Question: Where do Herschbach's coefficients W⁽ⁿ⁾ come from, and why do the A levels of a methyl rotor look like those of a rigid molecule?

For a molecule with one methyl top I have been given the effective Hamiltonian

H(v,σ) = H_rot + F Σₙ W⁽ⁿ⁾ (ρ·J)ⁿ,

one for each torsional level v and symmetry label σ. How does it follow from the full Hamiltonian, when ρ·J is an operator that need not commute with H_rot? Why do the odd coefficients vanish for A levels, and why is W⁽²⁾(A) = −2W⁽²⁾(E) at high barrier? Can I read the A-state rotational constants as B_g + FW⁽²⁾ρ_g²? I would like to see numbers for something like o-fluorotoluene, with an assumed barrier of 230 cm⁻¹.

Answer

The W⁽ⁿ⁾ are the Taylor coefficients of one even, periodic function, the torsional energy band, and both relations between them follow from its shape. The non-commutation adds a double commutator to the series, and with it one more term to your rotational constants.

1. Premises and the full Hamiltonian

Take a rigid frame carrying a rigid top with a threefold axis. Other vibrations are frozen, and there are no spins or external fields. The angle α of the top relative to the frame has the potential

V(α) = (V₃/2)(1 − cos 3α), with V₃ > 0.

The threefold axis puts the top's centre of mass on that axis and makes its inertia tensor axially symmetric. The inertia tensor of the whole molecule is therefore independent of α. Call its principal axes g = a, b, c and its moments I_a < I_b < I_c. The top has moment I_α about its own axis, whose direction cosines are λ_g.

Let ω be the angular velocity of the frame. The motion of the top relative to the frame carries angular momentum I_α α̇ λ, so the kinetic energy is

E_kin = ½ Σ I_g ω_g² + I_α α̇ λ·ω + ½ I_α α̇².

Differentiating with respect to the velocities gives the total angular momentum J and the torsional momentum p, both in units of ħ:

ħJ_g = I_g ω_g + I_α λ_g α̇,
ħp = I_α (α̇ + λ·ω).

Define

ρ_g = λ_g I_α/I_g,  r = 1 − Σ λ_g ρ_g,  B_g = ħ²/(2I_g),  F = ħ²/(2rI_α).  (1)

Substitution gives ħ(p − ρ·J) = rI_α α̇ and Σ B_g J_g² = E_kin − ½ rI_α α̇². Eliminating α̇ between these two and adding the potential,

H = H_rot + F(p − P)² + V(α),  H_rot = Σ B_g J_g²,  P = ρ·J.  (2)

In the quantum problem p = −i∂/∂α acts on functions of period 2π. The molecule-fixed components of J commute with α and p and obey [J_a, J_b] = −iJ_c and cyclic permutations. I write j for the angular momentum quantum number, which H conserves.

Two further premises control the reduction.

(i) |ρ|j is small, so that expansions in P converge and can be cut off at low order.

(ii) At the j considered, the spread of the rotational energies is small compared with the gaps between level v and the other torsional levels of the same symmetry.

2. One function contains all the torsional energies

H commutes with the shift α → α + 2π/3. The eigenvalues of this shift are exp(2πiσ/3), with σ = 0 for species A and σ = ±1 for the two components of species E. States of different σ do not mix, and those of a given σ are spanned by exp[i(3k + σ)α] with integer k.

Replace P for the moment by a real number κ. In this basis F(p − κ)² + V is the real symmetric matrix M(σ − κ), whose nonzero elements are

M(x)_(k,k) = F(3k + x)² + V₃/2,  M(x)_(k,k±1) = −V₃/4.  (3)

Thus σ and κ enter through the single variable x = σ − κ. Call the eigenvalues ε_v(x), numbered upward from v = 0, and the real normalised eigenvectors u_v(x).

The eigenvalues are nondegenerate. If two eigenvectors with components s_k and t_k share an eigenvalue, the three-term recurrence makes s_k t_(k+1) − s_(k+1) t_k independent of k. This quantity tends to zero at large k for normalisable vectors, so it vanishes and the vectors are proportional. By analytic perturbation theory, ε_v and u_v can then be taken analytic in real x.

Relabelling k → −k turns M(x) into M(−x), and relabelling k → k + 1 turns it into M(x + 3). Hence

ε_v(−x) = ε_v(x),  ε_v(x + 3) = ε_v(x).  (4)

3. The Van Vleck reduction

Write H = H_rot + H₁, with H₁ = F(p − P)² + V. The rotation enters H₁ through the single operator P, which commutes with α and p. We can therefore diagonalise H₁ one eigenvalue of P at a time.

P is |ρ| times the component of J along ρ. Its eigenstates |K⟩ have eigenvalues κ_K = |ρ|K, with K = −j, …, j. The product states

|v,K⟩ = u_v(σ − κ_K) |K⟩

are orthonormal and complete for the given σ and j, and they are eigenstates of H₁ with energies ε_v(σ − κ_K).

Let U be the unitary operator that takes each uncoupled state u_v(σ)|K⟩ into |v,K⟩. It tends to the identity as ρ → 0 and removes every element of H₁ between different v, so it is a Van Vleck transformation summed to all orders. Within level v, the operator U†H₁U has the eigenvalue ε_v(σ − κ_K) on |K⟩, which means that it is the function ε_v(σ − P). Expanding that function,

ε_v(σ − P) = F Σₙ W⁽ⁿ⁾ Pⁿ,
W⁽ⁿ⁾ = (1/n!) (dⁿ/dκⁿ)[ε_v(σ − κ)/F] at κ = 0,  (5)

with n running from 0. These are Herschbach's coefficients. By (3) they are fixed by v, σ and the ratio V₃/F.

To express them as perturbation sums, note that

M(σ − κ) = M(σ) − 2Fκp + Fκ²,

where p is the diagonal matrix with entries 3k + σ. Write p_μv = u_μ·p u_v, with all vectors and energies taken at x = σ. Nondegenerate Rayleigh–Schrödinger theory gives the terms of order κ and κ², so

W⁽⁰⁾ = ε_v/F,
W⁽¹⁾ = −2p_vv,
W⁽²⁾ = 1 + 4F Σ_(μ≠v) p_μv²/(ε_v − ε_μ).  (6)

The 1 in W⁽²⁾ comes from the term Fκ².

By (4), ε_v(−σ − κ) = ε_v(σ + κ). Comparing powers of κ,

W⁽ⁿ⁾(−σ) = (−1)ⁿ W⁽ⁿ⁾(σ).  (7)

For σ = 0 this says that every odd coefficient of an A level vanishes, whatever the barrier. The two E components share their even coefficients and have opposite odd ones. Below, W⁽ⁿ⁾(E) means the value for σ = +1.

4. What the transformation does to H_rot

H_rot does not act on the torsional vectors, so in the new basis

⟨μ,K|H_rot|v,K′⟩ = ⟨K|H_rot|K′⟩ u_μ(σ − κ_K)·u_v(σ − κ_K′).  (8)

We need the overlaps for small κ. Let primes on u denote derivatives with respect to x at x = σ. Differentiating Mu_v = ε_v u_v, using dM/dx = 2Fp and projecting on u_μ gives, for μ ≠ v,

η_μ = u_μ·u_v′ = 2F p_μv/(ε_v − ε_μ).

Differentiating u_v·u_v = 1 once and twice gives u_v·u_v′ = 0 and u_v·u_v″ = −γ, where

γ = u_v′·u_v′ = 4F² Σ_(μ≠v) p_μv²/(ε_v − ε_μ)².  (9)

For μ = v the overlap in (8) is therefore, through second order,

1 + γκ_K κ_K′ − ½γ(κ_K² + κ_K′²) = 1 − ½γ(κ_K − κ_K′)².

Multiplying the element (K,K′) of an operator by κ_K − κ_K′ is the same as commuting P with that operator. The block of H_rot within level v thus becomes H_rot − ½γ[P,[P,H_rot]].

For μ ≠ v, orthogonality gives u_μ′·u_v = −η_μ, and the overlap is η_μ(κ_K − κ_K′) to first order. The block joining v to μ is then η_μ[P,H_rot]. Removing it by a second Van Vleck step adds

Σ_(μ≠v) η_μ² [P,H_rot]†[P,H_rot]/(ε_v − ε_μ).

Compared with the γ term, this carries one more factor of a rotational energy difference divided by a torsional gap, and we drop it by premise (ii). The higher terms of the overlap carry further powers of |ρ|j, and we drop them by premise (i). The result is

H(v,σ) = H_rot + F Σₙ W⁽ⁿ⁾ Pⁿ − ½γ[P,[P,H_rot]].  (10)

This is your formula with one added term. If P commutes with H_rot, then H_rot is diagonal in K, the overlaps that occur in (8) are 1 or 0, and your formula holds with no remainder.

5. The high-barrier relations

By (4) the band has a cosine series,

ε_v(x)/F = w₀ + Σ_(l≥1) w_l cos(2πlx/3).

Put x = σ − κ and differentiate as in (5). For n ≥ 1,

W⁽ⁿ⁾(σ) = (1/n!) Σ_(l≥1) w_l (2πl/3)ⁿ cos(2πlσ/3 − nπ/2).  (11)

To find the sizes of the w_l, form the function φ(α) = Σ s_k exp[i(3k + x)α] from the components s_k of u_v(x). It solves (Fp² + V)φ = εφ and is multiplied by exp(2πix/3) over one period of V. The transfer matrix across that period has unit determinant, so its eigenvalues are exp(±2πix/3). With f(ε) standing for half its trace, this is Floquet's condition

f(ε) = cos(2πx/3).

For a level well below the top of the barrier, the WKB connection formulas give f ≈ exp(θ) cos Φ. Here θ = ∫√((V − ε)/F) dα across one barrier, and Φ = ∫√((ε − V)/F) dα across one well. By "high barrier" I mean exp(−θ) ≪ 1 for the level in question.

Now solve Floquet's condition for ε as a power series in y = cos(2πx/3) about the zero of f in the band. Each derivative of f contains the factor exp(θ), so the coefficient of yˡ contains exp(−lθ). Since yˡ is the lowest power that contains cos(2πlx/3), the coefficient w_l is of order exp(−lθ), apart from non-exponential factors.

For n = 2, equation (11) reads

W⁽²⁾(σ) = −(2π²/9) Σ l² w_l cos(2πlσ/3).

The combination 1 + 2cos(2πl/3) equals 3 when l is a multiple of 3 and is zero otherwise. Therefore

W⁽²⁾(A) + 2W⁽²⁾(E) = −6π²(w₃ + 4w₆ + …).  (12)

Both w₁ and w₂ have cancelled. Since W⁽²⁾(A) ≈ −(2π²/9)w₁, we obtain

W⁽²⁾(A) = −2W⁽²⁾(E),  (13)

with a relative error of about 27w₃/w₁, which is of order exp(−2θ).

If we keep just the first harmonic, the tunnelling splitting is Δ = ε_v(1) − ε_v(0) = −(3/2)Fw₁. This one energy then fixes the coefficients:

W⁽¹⁾(E) = −2πΔ/(3√3 F),
W⁽²⁾(A) = 4π²Δ/(27F),
W⁽²⁾(E) = −2π²Δ/(27F).  (14)

6. The effective A and E Hamiltonians

Keep (10) through second order in ρ, and measure energies from ε_v(σ). Write H_rot = JᵀBJ with B = diag(B_a, B_b, B_c), and let Ω be the antisymmetric matrix defined by ΩJ = ρ × J.

The commutation rules give [P,J] = iΩJ. For any symmetric matrix S it follows that [P, JᵀSJ] = iJᵀ[S,Ω]J, and [S,Ω] is again symmetric. Applying this twice,

−½[P,[P,H_rot]] = JᵀDJ,  D = ½[[B,Ω],Ω].

Take the top axis in the ab plane, so that ρ_c = 0. Multiplying out the matrices, the nonzero elements of D are

D_aa = −(B_a − B_c)ρ_b²,
D_bb = −(B_b − B_c)ρ_a²,
D_cc = −D_aa − D_bb,
D_ab = D_ba = [½(B_a + B_b) − B_c]ρ_aρ_b.  (15)

P² is also a quadratic form in J. All the quadratic terms therefore combine into one symmetric tensor for each species,

T_gh = B_g δ_gh + FW⁽²⁾ρ_gρ_h + γD_gh,

and the two effective Hamiltonians are

H_A = JᵀT(A)J,
H_E = JᵀT(E)J ± L·J, with L = FW⁽¹⁾(E)ρ.  (16)

The two signs belong to σ = ±1.

A rotation about c diagonalises T(A) and preserves the commutation rules, so H_A is the Hamiltonian of a rigid rotor. For |T_ab| ≪ B_a − B_b, this rotation moves the a and b constants by ±T_ab²/(T_aa − T_bb), which is of fourth order in ρ. Through second order the A-state constants are thus

B_g(A) = B_g + FW⁽²⁾(A)ρ_g² + γ(A)D_gg.  (17)

The A levels are called pseudo-rigid because they follow a rigid-rotor pattern with constants that differ from ħ²/(2I_g). The next term of the series, FW⁽⁴⁾P⁴, is quartic in J and lies outside that pattern.

Your expression is (17) without the last term, so it requires γD_gg to be small compared with FW⁽²⁾ρ_g². A high barrier does not ensure this. For v = 0 in the harmonic well V ≈ (9V₃/4)α², the gap is ν = 3√(FV₃), and the single nonzero element has |p₁₀|² = ν/(4F). Equation (9) then gives γ = F/ν = (1/3)√(F/V₃). Thus γ falls as a power of the barrier, whereas W⁽²⁾ falls exponentially.

For E, time reversal sends J to −J and exchanges the two signs in (16), so the two components have the same spectrum. Time reversal also makes ⟨J⟩ vanish in each nondegenerate eigenstate of the quadratic part. When L is small compared with the spacings of those states, the linear term therefore acts in second order.

For j = 1, use the states |a⟩, |b⟩, |c⟩ defined by J_g|g⟩ = 0. The quadratic part gives |a⟩ the energy T_bb + T_cc, and J_a connects |b⟩ with |c⟩ by an element of modulus 1; the other cases follow cyclically. Second-order perturbation theory gives the additional E shifts

δ_a = −L_b²/(B_a − B_c),
δ_b = −L_a²/(B_b − B_c),
δ_c = −δ_a − δ_b.  (18)

7. Numbers for a model of o-fluorotoluene

All the parameters here are assumed round values, and the results belong to this model. Take V₃ = 230 cm⁻¹, I_a = 160 amu Å², I_b = 230 amu Å² and I_α = 3.2 amu Å². Let the frame be planar, with the top axis in its plane and λ_a = 0.8, so that λ_b = 0.60. Energies are quoted as frequencies or wavenumbers.

The atoms outside the plane belong to the top, and their second moment about the plane is I_α/2. Hence I_c = I_a + I_b − I_α = 386.8 amu Å². Equation (1) gives

B_a = 3158.62 MHz, B_b = 2197.30 MHz, B_c = 1306.56 MHz,
ρ_a = 0.0160, ρ_b = 0.00835, r = 0.9822,
F = 5.364 cm⁻¹, V₃/F = 42.9.

Diagonalise (3) with k from −7 to 7 and take v = 0. The smaller of the A and E gaps to v = 1 is 90.2 cm⁻¹, against a rotational spread of 0.0618 cm⁻¹ at j = 1, and |ρ| = 0.0180. Premises (i) and (ii) are thus met at j = 1. The tunnelling splitting is Δ = 3210 MHz, and a Fourier sum over 12 equally spaced values of x gives

w₁ = −0.0133, w₂ = 1.91 × 10⁻⁵, w₃ = −4.29 × 10⁻⁸.

Equations (6) and (9), with (11) for the third and fourth orders, give

A: W⁽¹⁾ = 0, W⁽²⁾ = 0.02909, W⁽³⁾ = 0, W⁽⁴⁾ = −0.0105, γ = 0.0560

E: W⁽¹⁾ = −0.02426, W⁽²⁾ = −0.01454, W⁽³⁾ = 0.0179, W⁽⁴⁾ = 0.00522, γ = 0.0600

The ratio W⁽²⁾(A)/W⁽²⁾(E) is −2.00017, to be compared with the −2 of (13). From Δ alone, (14) gives W⁽¹⁾(E) = −0.02416 and W⁽²⁾(A) = 0.02921.

The two corrections to the A-state constants in (17) are, in MHz,

axis a: FW⁽²⁾ρ_a² = 1.1972, γD_aa = -0.0072
axis b: FW⁽²⁾ρ_b² = 0.3259, γD_bb = -0.0128
axis c: FW⁽²⁾ρ_c² = 0, γD_cc = 0.0200

In this model the γ term is less than a tenth of the W⁽²⁾ term on the a and b axes, and it supplies the whole second-order change of B_c.

The barrier V₃ is varied in the plot, with v = 0 and F held at 5.364 cm⁻¹. As it rises, W⁽²⁾(A) and −2W⁽²⁾(E) merge, as (13) predicts, and fall exponentially, while γ(A) approaches the slow power law (1/3)√(F/V₃) of the harmonic well. At high barrier the γ term of (17) therefore gains steadily on the W⁽²⁾ term.

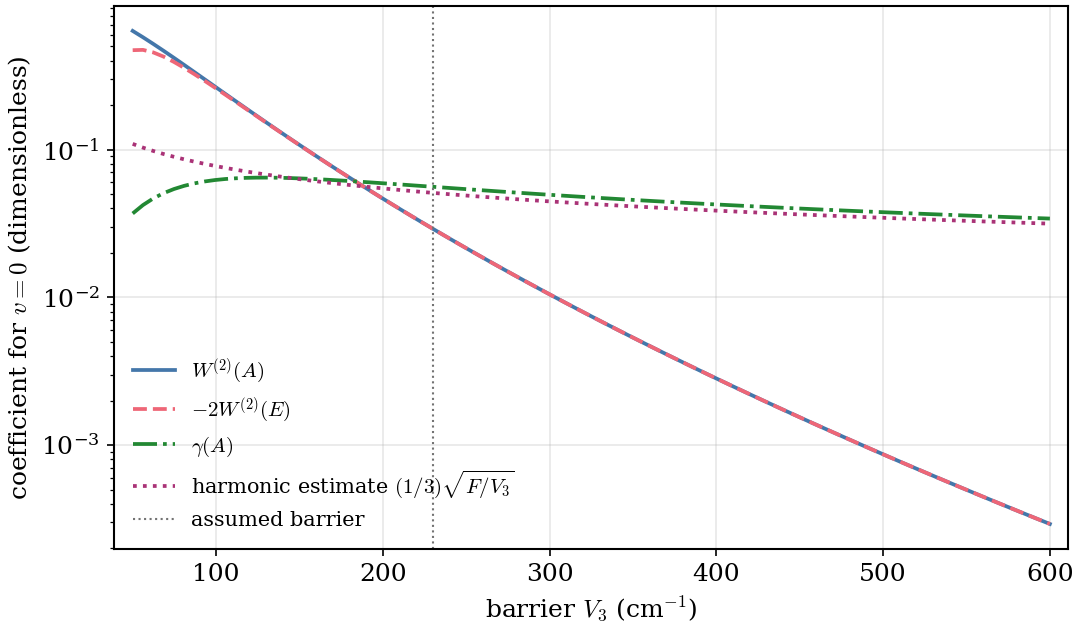

For E, the linear term has L_a = −62.4 MHz and L_b = −32.6 MHz. Equation (18) gives δ_a = −0.573 MHz, δ_b = −4.37 MHz and δ_c = 4.95 MHz.

Finally, we can bypass the reduction and diagonalise the full Hamiltonian (2) for j = 1, using the same 15 torsional functions times the three rotational states. Measure each level from the j = 0 level of its own species, and subtract the rigid-rotor energy. The shifts below are in MHz. "Series" means (10) through n = 4 without the γ term, and "direct" means the full diagonalisation.

Level a, rigid-rotor energy 3503.86 MHz
A: series 0.325, direct 0.333
E: series -0.737, direct -0.730

Level b, rigid-rotor energy 4465.18 MHz
A: series 1.198, direct 1.210
E: series -4.943, direct -4.929

Level c, rigid-rotor energy 5355.92 MHz
A: series 1.523, direct 1.503
E: series 4.157, direct 4.136

The largest difference between the series and the direct result among these six levels is 21 kHz. With the double commutator of (10) included, it falls to 0.009 kHz.